# Tiled neighbourhood tests when row addresses are out of physical order

## The count

I take a 1 Mbit DRAM with $n$ = 1048576 cells and assume, as a model, that they form one square array of side $L$ = 1024. The physical column $x$ and row $y$ run from $0$ to $L-1$. A neighbourhood consists of a base cell and its four nearest neighbours, so $k=5$. I count as base cells the $(L-2)^2$ cells whose neighbourhood is complete.

A write sets one cell and leaves the others unchanged. I count the writes made after initialisation to all zeros, and the patterns they produce in a fault-free array. Reads are not counted.

A pattern is a transition of one cell while the other $k-1$ cells hold given values. It is passive if the base cell switches, which gives $2\cdot2^{k-1}=2^k$ patterns. It is active if a neighbour switches, which gives $(k-1)2^k$. The total is $k2^k$, here 32 passive and 128 active patterns, or 160 in all.

These patterns are the directed edges of the $k$-cube whose vertices are the states of the neighbourhood. The cube is connected, and each vertex has $k$ incoming and $k$ outgoing edges. By Euler's theorem, a closed walk from the all-zero state uses each edge once.

To apply this circuit to the array, I give the cell in column $x$ with row address $r$ the class

$$
\chi=(x+2r)\bmod 5 .
$$

Each class is assigned one bit of a $k$-bit word. A step of the circuit flips one bit, and I carry it out as a pass that writes the new value to all cells of that class in ascending address order. Each bit is flipped once from each of the $2^k$ words. If class $\chi$ has $n_\chi$ cells, the number of writes is

$$
W=\sum_\chi 2^k n_\chi=n2^k ,
$$

whether or not the classes have equal sizes. Here $W$ = 3.36 × 10⁷.

## Where the order of the rows enters

The sum for $W$ uses no geometry. Geometry enters when I claim that each neighbourhood follows the circuit, because this needs its five cells to belong to five different classes.

Let $r(y)$ be the address of physical row $y$, and let $d_\pm=r(y\pm1)-r(y)$. Relative to the base cell, the classes in a neighbourhood are

$$
0,\quad +1,\quad -1,\quad 2d_+,\quad 2d_- \pmod 5 .
$$

The first three are distinct. The last two must supply $+2$ and $-2$, so the condition is

$$
\{d_+,d_-\}\equiv\{+1,-1\}\pmod 5 .
$$

The assumption $r(y)=y$ satisfies it in every row. This is the assumption I drop, while keeping the columns in physical order and computing the classes from addresses as before.

## What a neighbourhood with repeated classes receives

Suppose a neighbourhood contains $j\le k$ distinct classes. I pick one of its cells and look at the state just before that cell is written.

Cells of the other classes hold their class bits. The chosen cell, and any cell of its class that comes later in the pass, hold the old bit of that class. Cells of its class that come earlier hold the complement. Since the order within a pass is fixed, the state is a function of the $j$ class bits. The function is one-to-one, because each of these bits can be read back from a cell.

The circuit flips the chosen class once from each of the $2^k$ words, so each combination of the $j$ bits occurs $2^{k-j}$ times. The chosen cell therefore switches in $2^j$ distinct patterns. Adding over the $k$ cells gives

$$
P_j=k2^j ,\qquad \frac{P_j}{k2^k}=2^{j-k}.
$$

For $j=k$ this is the full set. With one repeated class, $j=4$, the neighbourhood receives 80 of its 160 patterns, each twice. Each of its five cells misses half of its transitions, so 64 active and 16 passive patterns are lost.

## Mirrored blocks

For a definite address map I assume blocks of $B$ rows, with $B\ge2$ dividing $L$, in which every second block is addressed in reverse. With block index $m=\lfloor y/B\rfloor$,

$$
r(y)=\begin{cases}y, & m\ \text{even},\\ (2m+1)B-1-y, & m\ \text{odd}.\end{cases}
$$

Inside a block, $d_+$ and $d_-$ are $+1$ and $-1$ in one order or the other, so reversal by itself loses nothing. That leaves the rows beside the $s=L/B-1$ seams between blocks.

Across the seam above an even block, the address goes from $(m+1)B-1$ to $(m+2)B-1$. Above an odd block it goes from $mB$ to $(m+1)B$. The jump is $+B$ in both cases. Let $\sigma=+1$ if the block below the seam runs forward and $\sigma=-1$ if it is reversed. Then:

- The row below the seam has $d_-=-\sigma$ and $d_+=B$. It meets the condition if and only if $B\equiv\sigma\pmod5$.
- The row above has $d_-=-B$ and $d_+=-\sigma$. It meets the condition if and only if $B\equiv-\sigma\pmod5$.

The two congruences cannot hold together. The number of failing rows per seam is thus

$$
\nu=\begin{cases}1, & B\equiv\pm1\pmod 5,\\ 2, & \text{otherwise}.\end{cases}
$$

In a failing row, the four cells on the base cell's side of the seam still have distinct classes, so $j=4$. There are $\nu s(L-2)$ such base cells, and each loses half its patterns. The missing fraction of all pairs of base cell and pattern is

$$
\delta=\frac{\nu s}{2(L-2)}\;\longrightarrow\;\frac{\nu}{2B}\qquad(L\to\infty\ \text{at fixed}\ B).
$$

This is the correction: the same $n2^k$ writes deliver a fraction $1-\delta$ of the patterns. For $B\ge2$ no row touches two seams, so the losses add and there is no term of higher order in $s$.

## Writes needed to make up the loss

I now leave the first run unchanged and append writes to it. The incompletely tested neighbourhoods at one seam cover $\nu$ full rows and $L-2$ cells in each of the two adjoining rows. For $B\ge4$ these strips do not overlap, and together they contain

$$
M=s\,[(\nu+2)L-4]
$$

cells. Each of these cells lacks $2^{k-1}$ transitions in at least one neighbourhood. One write supplies at most one pattern to that neighbourhood, so the cell needs at least $2^{k-1}$ further writes.

For an upper bound, I run the circuit again on these $M$ cells, with classes $(x+2y)\bmod5$ taken from physical positions. The first circuit ended at all zeros, so no new initialisation is needed. Each affected neighbourhood now has five classes and receives all its patterns, at $2^k$ writes per cell. The least number $\Delta W$ of appended writes therefore obeys

$$
\frac{M}{2n}\le\frac{\Delta W}{W}\le\frac{M}{n},\qquad \frac Mn\longrightarrow\frac{\nu+2}{B}
$$

in the same limit of large $L$.

The second run requires knowledge of $r(y)$. If I use that knowledge from the start and assign all classes by physical position, every neighbourhood has five classes and $n2^k$ writes suffice. Thus $\Delta W$ is the cost of completing a test whose classes were assigned by address.

## Size in the 1 Mbit array

I assume $B$ = 128 rows, so the following numbers belong to this model map. There are 7 seams with $\nu=2$. They leave 14308 base cells incompletely tested, or 1.37 % of all base cells. Of 1.67 × 10⁸ pairs of base cell and pattern, 1.14 × 10⁶ are missing, which gives $\delta$ = 0.685 %.

I can name some of the missing patterns. In row $y=B-1$, the upper neighbour has class offset $2B\equiv1\pmod5$, the same as the right neighbour. The base cell is therefore never written while these two differ, and a passive fault that requires them to differ is not excited.

The strips contain $M$ = 28644 cells. Completing the test takes between 4.58 × 10⁵ and 9.17 × 10⁵ further writes, which is 1.37 % to 2.73 % of $W$.

For comparison I assume three other block heights:

| $B$ | $s$ | $\nu$ | $\delta$ (%) | upper bound on $\Delta W/W$ (%) |
|---|---|---|---|---|
| 32 | 31 | 2 | 3.03 | 12.1 |
| 64 | 15 | 1 | 0.734 | 4.39 |
| 128 | 7 | 2 | 0.685 | 2.73 |
| 256 | 3 | 1 | 0.147 | 0.878 |

The residue of $B$ modulo 5 matters along with the number of seams. Going from 128 to 64 rows per block more than doubles $s$ but halves $\nu$, so $\delta$ grows by a factor of 1.07. At the smallest block height, $B=2$, the addresses run $0,1,3,2,4,5,7,6,\dots$ and $\nu s=L-2$. Every base cell then lies in a failing row, and the $n2^k$ writes produce half of the patterns.

The missing fraction falls in steps as the blocks grow, because successive powers of two alternate between $\nu=2$ and $\nu=1$. The points give $\delta$ for the block heights from $2$ to $L/2$ that divide $L$ = 1024, and the lines give $\nu s/[2(L-2)]$ for each $\nu$, with $B$ treated as continuous. Doubling $B$ from a point on the lower line doubles $\nu$ and leaves $\delta$ almost unchanged, unless only a few seams remain.

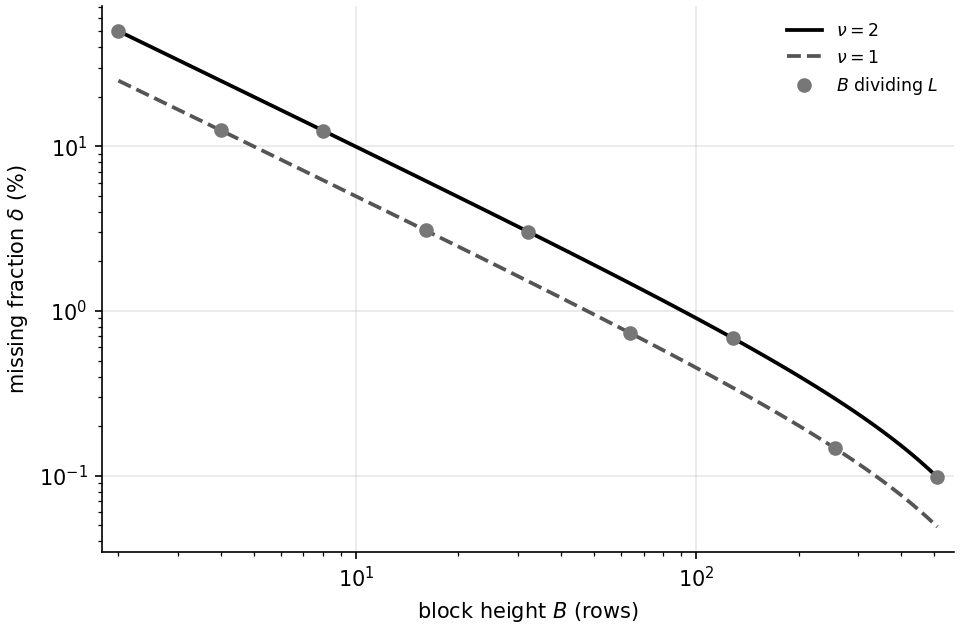

